\section*{1. Geometry, premises, conventions}

A silica tube of inner radius $R$ and length $\ell$ opens at $x=0$ into a source of O atoms in O$_2$. It is closed at $x=\ell$ by a flat silica cap. Cylindrical coordinates $(r,x)$ are used; $n(r,x)$ is the number density of O atoms.

\begin{enumerate}
\item The state is steady. Temperature $T$ and total number density $N$ (atoms plus molecules) are uniform.
\item There is no flow: the mass-average velocity of the gas is zero.
\item The atoms are dilute, $y=n/N\ll1$. Leading order in $y$ is kept.
\item O atoms are neither formed nor lost in the gas inside the tube. Section 7 relaxes this.
\item An O atom that strikes silica is lost with probability $g$, $0<g\le1$. This $g$ is the same on side wall and cap and does not depend on $n$. Each lost atom counts once, so two lost atoms make one O$_2$.
\item The mean free path is much smaller than $R$. At the wall the velocity distribution of the atoms is a Maxwellian plus a correction linear in the normal velocity.
\item The density at the mouth, $n(r,0)$, is axisymmetric.
\end{enumerate}

\textbf{Flux law.} Let $\mathbf\Gamma$ and $\mathbf\Gamma_2$ be the number fluxes of O and O$_2$. With atomic mass $m$, premise 2 reads $m\mathbf\Gamma+2m\mathbf\Gamma_2=0$, so $\mathbf\Gamma_2=-\mathbf\Gamma/2$. Fick's law for a binary mixture, with diffusivity $D$ defined relative to the number-average velocity, gives
\begin{equation}
\mathbf\Gamma=-D\nabla n+y(\mathbf\Gamma+\mathbf\Gamma_2)
=-D\nabla n+\frac{y}{2}\,\mathbf\Gamma ,
\qquad
\mathbf\Gamma=-\frac{D\nabla n}{1-y/2}.
\end{equation}
To leading order in $y$, $\mathbf\Gamma=-D\nabla n$ with constant $D$. Premises 1 and 4 require $\nabla\cdot\mathbf\Gamma=0$, hence
\begin{equation}
\frac1r\frac{\partial}{\partial r}\left(r\frac{\partial n}{\partial r}\right)
+\frac{\partial^2 n}{\partial x^2}=0 .
\label{laplace}
\end{equation}

\section*{2. Wall speed}

Let $c_z$ be the velocity component pointing into the wall, $u=\sqrt{2k_BT/m}$ and $w=c_z/u$. Premise 6 gives the density of atoms per unit $w$ as
\begin{equation}
f(w)=\frac{n}{\sqrt\pi}\,e^{-w^2}(1+a w),
\end{equation}
where $a$ is a constant still to be fixed. The net flux into the wall is
\begin{equation}
J=u\int_{-\infty}^{\infty}w f\,dw=\frac{n u a}{2}.
\end{equation}
The flux of atoms that strike the wall is
\begin{equation}
J_+=u\int_0^\infty w f\,dw
=n u\left(\frac{1}{2\sqrt\pi}+\frac a4\right).
\end{equation}
The mean thermal speed is $v=\sqrt{8k_BT/(\pi m)}=2u/\sqrt\pi$. Therefore
\begin{equation}
J_+=\frac{n v}{4}+\frac J2 .
\end{equation}
The net flux equals the loss, $J=gJ_+$. Solving for $J$,
\begin{equation}
J=k\,n,\qquad k=\frac v4\,\frac{g}{1-g/2}.
\label{wallspeed}
\end{equation}
The term $g/2$ arises because the net drift towards the wall raises the striking flux above $nv/4$.

The boundary conditions for (\ref{laplace}) are
\begin{equation}
-D\left.\frac{\partial n}{\partial r}\right|_{r=R}=k\,n(R,x),
\qquad
-D\left.\frac{\partial n}{\partial x}\right|_{x=\ell}=k\,n(r,\ell),
\label{bc}
\end{equation}
together with a finite density on the axis.

\section*{3. Balance over a cross-section}

Define the mean density
\begin{equation}
\bar n(x)=\frac{2}{R^2}\int_0^R n(r,x)\,r\,dr .
\end{equation}
Multiply (\ref{laplace}) by $2Dr/R^2$, integrate over $r$, and use (\ref{bc}):
\begin{equation}
D\,\frac{d^2\bar n}{dx^2}=\frac{2k}{R}\,n(R,x).
\label{balance}
\end{equation}
The factor $2/R$ is the ratio of perimeter to area. If $n(R,x)$ may be replaced by $\bar n(x)$, the decaying solution is $e^{-x/L}$ with $L^2=DR/(2k)$. The radial problem decides when this replacement is allowed.

\section*{4. Radial modes}

Set $n=\rho(r)Y(x)$ in (\ref{laplace}). The two terms of
\begin{equation}
\frac{(r\rho')'}{r\rho}+\frac{Y''}{Y}=0
\end{equation}
depend on different variables, so each is constant. Call the first constant $-\Lambda$. Multiplying $(r\rho')'=-\Lambda r\rho$ by $\rho$ and integrating by parts with (\ref{bc}) gives
\begin{equation}
\Lambda\int_0^R r\rho^2\,dr=\int_0^R r\rho'^2\,dr+\frac{kR}{D}\,\rho(R)^2>0 .
\end{equation}
Hence $\Lambda=\beta^2/R^2$ with real $\beta>0$. The solution finite on the axis is $\rho=J_0(\beta r/R)$. Since $J_0'=-J_1$, the side-wall condition becomes
\begin{equation}
F(\beta)\equiv\frac{\beta J_1(\beta)}{J_0(\beta)}=B,
\qquad B\equiv\frac{kR}{D}.
\label{root}
\end{equation}

\textbf{Location of the roots.} From $(\beta J_1)'=\beta J_0$,
\begin{equation}
F'(\beta)=\beta\,\frac{J_0^2+J_1^2}{J_0^2}>0
\end{equation}
between the zeros of $J_0$. Two consequences:
\begin{itemize}
\item From $\beta=0$ to the first zero of $J_0$, $F$ rises from 0 to $+\infty$. There is one root $\beta_0$ there, and $\beta_0\to0$ as $B\to0$.
\item In each later interval $F$ rises from $-\infty$ to $+\infty$ and vanishes at a zero of $J_1$. The root for $B>0$ lies above that zero. So $\beta_m>j_{11}$ for $m\ge1$, where $j_{11}=$ 3.832 is the first positive zero of $J_1$.
\end{itemize}

By the Sturm--Liouville theorem the functions $J_0(\beta_m r/R)$ are orthogonal with weight $r$ and complete on $0<r<R$. Hence
\begin{equation}
n(r,x)=\sum_{m=0}^\infty A_m J_0(\beta_m r/R)\,Y_m(x),
\qquad Y_m(0)=1,
\label{expansion}
\end{equation}
\begin{equation}
A_m=\frac{\int_0^R n(r,0)J_0(\beta_m r/R)\,r\,dr}
{\int_0^R J_0(\beta_m r/R)^2\,r\,dr}.
\end{equation}

\section*{5. Axial decay and the closed end}

Each mode obeys $Y_m''=(\beta_m/R)^2Y_m$. The cap condition in (\ref{bc}) contains no $r$-dependent coefficient, so it applies to each mode separately. It is met by
\begin{equation}
Y_m\propto\cosh\frac{\beta_m(\ell-x)}{R}
+q_m\sinh\frac{\beta_m(\ell-x)}{R},
\qquad q_m=\frac{B}{\beta_m},
\end{equation}
since at $x=\ell$ the condition reads $Dq_m\beta_m/R=k$. Split into exponentials and normalise at the mouth, with $\sigma_m=(1-q_m)/(1+q_m)$ and $|\sigma_m|<1$:
\begin{equation}
Y_m(x)=e^{-\beta_m x/R}\;
\frac{1+\sigma_m e^{-2\beta_m(\ell-x)/R}}{1+\sigma_m e^{-2\beta_m\ell/R}} .
\label{axial}
\end{equation}

The tube is long for a reading at $x$ when two conditions hold:
\begin{equation}
e^{-2\beta_0(\ell-x)/R}\ll1,
\qquad
e^{-(j_{11}-\beta_0)x/R}\ll1 .
\label{long}
\end{equation}
The first removes the influence of the cap on the lowest mode. The second suppresses the higher modes relative to the lowest, given mouth amplitudes that are not large compared with $A_0$. What remains is
\begin{equation}
n(r,x)=A_0J_0(\beta_0r/R)\,e^{-x/L},\qquad L=\frac{R}{\beta_0}.
\label{single}
\end{equation}
The radial factor does not depend on $x$. A probe on the axis, one at the wall and a signal averaged over the cross-section therefore show the same $L$.

\textbf{Uniform mouth density.} For $n(r,0)=n_0$ the standard integrals
\begin{equation}
\int_0^1 sJ_0(\beta s)\,ds=\frac{J_1(\beta)}{\beta},
\qquad
\int_0^1 sJ_0(\beta s)^2ds=\frac{J_0(\beta)^2+J_1(\beta)^2}{2}
\end{equation}
and (\ref{root}) give the share of mode $m$ in the mean density at the mouth:
\begin{equation}
\frac{\bar n_m(0)}{n_0}=A_m\frac{2J_1(\beta_m)}{n_0\beta_m}
=\frac{4B^2}{\beta_m^2(\beta_m^2+B^2)} .
\label{share}
\end{equation}
For $m\ge1$ each share is below $4B^2/j_{11}^4$, so it is of second order in $B$.

\section*{6. Slow wall loss, $kR/D\ll1$}

The Bessel series
\begin{equation}
J_0=1-\frac{\beta^2}{4}+O(\beta^4),\qquad
J_1=\frac\beta2-\frac{\beta^3}{16}+O(\beta^5)
\end{equation}
turn (\ref{root}) into
\begin{equation}
B=\frac{\beta_0^2}{2}+\frac{\beta_0^4}{16}+O(\beta_0^6).
\label{series}
\end{equation}
At first order $\beta_0^2=2B$. Inserting this in the quartic term,
\begin{equation}
\beta_0^2=2B\left(1-\frac B4+O(B^2)\right).
\end{equation}
With $L=R/\beta_0$,
\begin{equation}
L=\sqrt{\frac{DR}{2k}}\left(1+\frac B8+O(B^2)\right).
\end{equation}
For $B\ll1$ the result is
\begin{equation}
\boxed{\,n\propto e^{-x/L},\qquad L=\sqrt{\frac{DR}{2k}}\,}
\label{result}
\end{equation}

\textbf{Link to Section 3.} For the lowest mode
\begin{equation}
\frac{n(R,x)}{\bar n(x)}=\frac{\beta_0J_0(\beta_0)}{2J_1(\beta_0)}
=\frac{\beta_0^2}{2B}=1-\frac B4+O(B^2).
\end{equation}
Replacing the wall density by the mean density in (\ref{balance}) is thus correct to leading order in $B$.

\textbf{Meaning.} Equation (\ref{balance}) then assigns each atom the loss frequency $2k/R$, hence the mean lifetime $\tau=R/(2k)$, and $L=\sqrt{D\tau}$. Also $L/R=1/\sqrt{2B}$, so slow wall loss means a decay length much larger than the radius.

The expansion of (\ref{root}) for small $B$, which led to (\ref{result}), is compared with the full lowest root in a plot of $L/R$ against $B=kR/D$, without loss in the gas. The two curves merge at small $B$; at $B=1$ the approximate length is 11 % too short. For fast wall loss the full decay length levels off at 0.416 $R$, where $\beta_0$ reaches the first zero of $J_0$, while the approximation keeps falling.

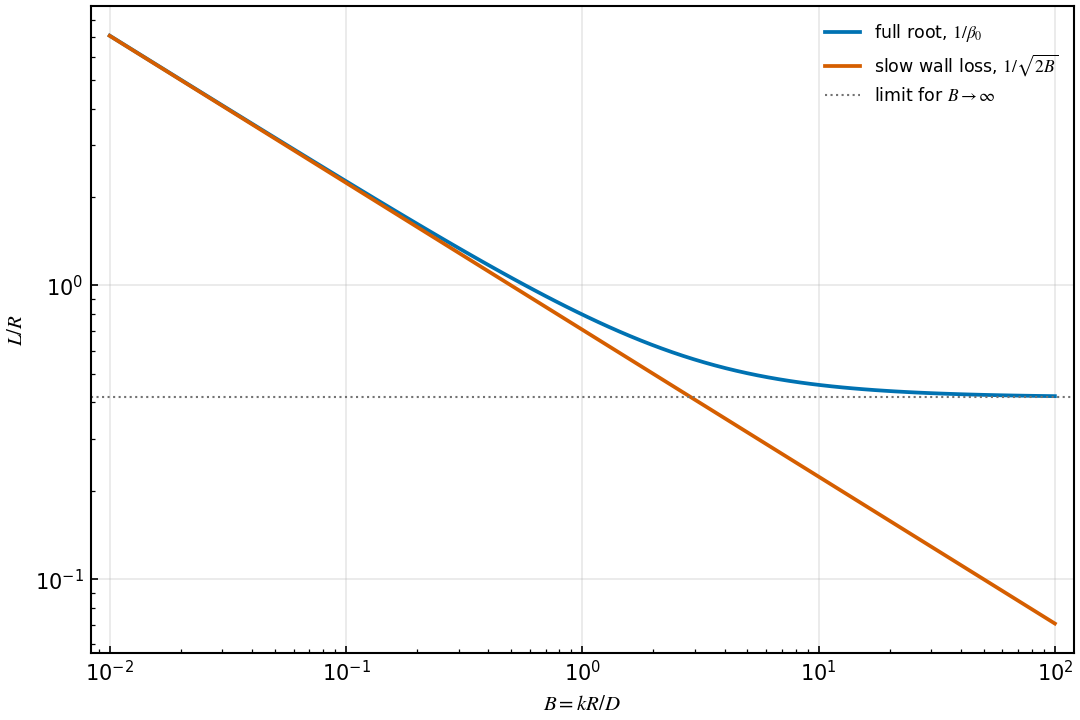

\section*{7. Recombination probability from the profile}

A plot of $\ln n$ against $x$ has slope $-1/L$. No absolute density is needed. From (\ref{result}),
\begin{equation}
k=\frac{DR}{2L^2}.
\label{kfromL}
\end{equation}
Solve (\ref{wallspeed}) for $g$: $k-kg/2=vg/4$, so
\begin{equation}
g=\frac{4k}{v+2k}=\frac{2DR}{vL^2+DR}.
\label{gfromL}
\end{equation}

\textbf{Sensitivity.} Differentiating (\ref{gfromL}),
\begin{equation}
\frac{\partial\ln g}{\partial\ln L}=-2\left(1-\frac g2\right).
\end{equation}
For $g\ll1$ a small relative error in $L$ enters $g$ doubled and with opposite sign.

\textbf{Without the expansion in $B$.} Put $\beta_0=R/L$ into (\ref{root}):
\begin{equation}
k=\frac DR\,\frac{\beta_0J_1(\beta_0)}{J_0(\beta_0)} .
\label{kfull}
\end{equation}
By (\ref{series}) this exceeds (\ref{kfromL}) by the relative amount $R^2/(8L^2)$ at leading order.

\textbf{Loss in the gas.} Let the gas also remove atoms at the rate $\nu n$ with constant $\nu$. Then $D\nabla^2n=\nu n$. The radial modes are unchanged, and the axial exponent of the lowest one obeys
\begin{equation}
\frac1{L^2}=\frac{\beta_0^2}{R^2}+\frac\nu D
\simeq\frac{2}{DR}\left(k+\frac{\nu R}{2}\right).
\end{equation}
Equation (\ref{kfromL}) then returns $k+\nu R/2$ in place of $k$. Premise 4 may be used when $\nu\ll2k/R$.

\section*{8. Illustration: O atoms in O$_2$ in a silica tube}

This is a model system. Given are $T=$ 300 K, pressure 50 Pa, $R=$ 10 mm, $\ell=$ 80 cm and $m=$ 16 amu. The diffusivity at this temperature and pressure is assumed to be $D=$ 0.06 m$^2$/s. The atom fraction at the mouth is assumed to be 0.01. Premise 4 is kept.

Constructed relative signals $S_j$, proportional to $n$, are given at $x_j=j\Delta$ with $\Delta=$ 5 cm:

\begin{center}
\begin{tabular}{c|ccccc}
$j$ & 1 & 2 & 3 & 4 & 5\\ \hline
$S_j$ & 1.00 & 0.60 & 0.36 & 0.22 & 0.13
\end{tabular}
\end{center}

\textbf{Decay length.} The unweighted least-squares slope of $\ln S_j$ against $j$ is $\sum_j(j-3)\ln S_j/\sum_j(j-3)^2$, and the denominator is 10. Hence
\begin{equation}
\frac1L=\frac{2\ln(S_1/S_5)+\ln(S_2/S_4)}{10\,\Delta},
\end{equation}
which gives $L=$ 9.84 cm. The middle reading has zero weight in the slope.

\textbf{Wall speed.} Equation (\ref{kfromL}) gives $k=$ 3.10 cm/s. The loss frequency is $2k/R=$ 6.20 s$^{-1}$.

\textbf{Recombination probability.} The mean thermal speed is $v=$ 630 m/s. Equation (\ref{gfromL}) gives $g=$ 1.97 × 10⁻⁴.

\textbf{Checks of the premises.}
\begin{itemize}
\item Slow wall loss: $B=kR/D=$ 0.00517. With this $B$ the root of (\ref{root}) gives a decay length of 9.842 cm, against 9.835 cm from the slope. Equation (\ref{kfull}) changes $g$ to 1.971 × 10⁻⁴, from 1.969 × 10⁻⁴.
\item Closed end: at the last reading the first factor in (\ref{long}) is 1.4 × 10⁻⁵.
\item Higher modes: at the first reading the second factor in (\ref{long}) is 7.9 × 10⁻⁹.
\item Collisional gas: with the mean free path defined by $D=v\lambda/3$, $\lambda=$ 0.286 mm, less than a tenth of $R$.
\item Dilution: the flux correction $y/2$ at the mouth is 0.00500.
\end{itemize}

For this model tube, with its assumed diffusivity and constructed profile, an O atom recombines with probability $g=$ 1.97 × 10⁻⁴ per wall collision.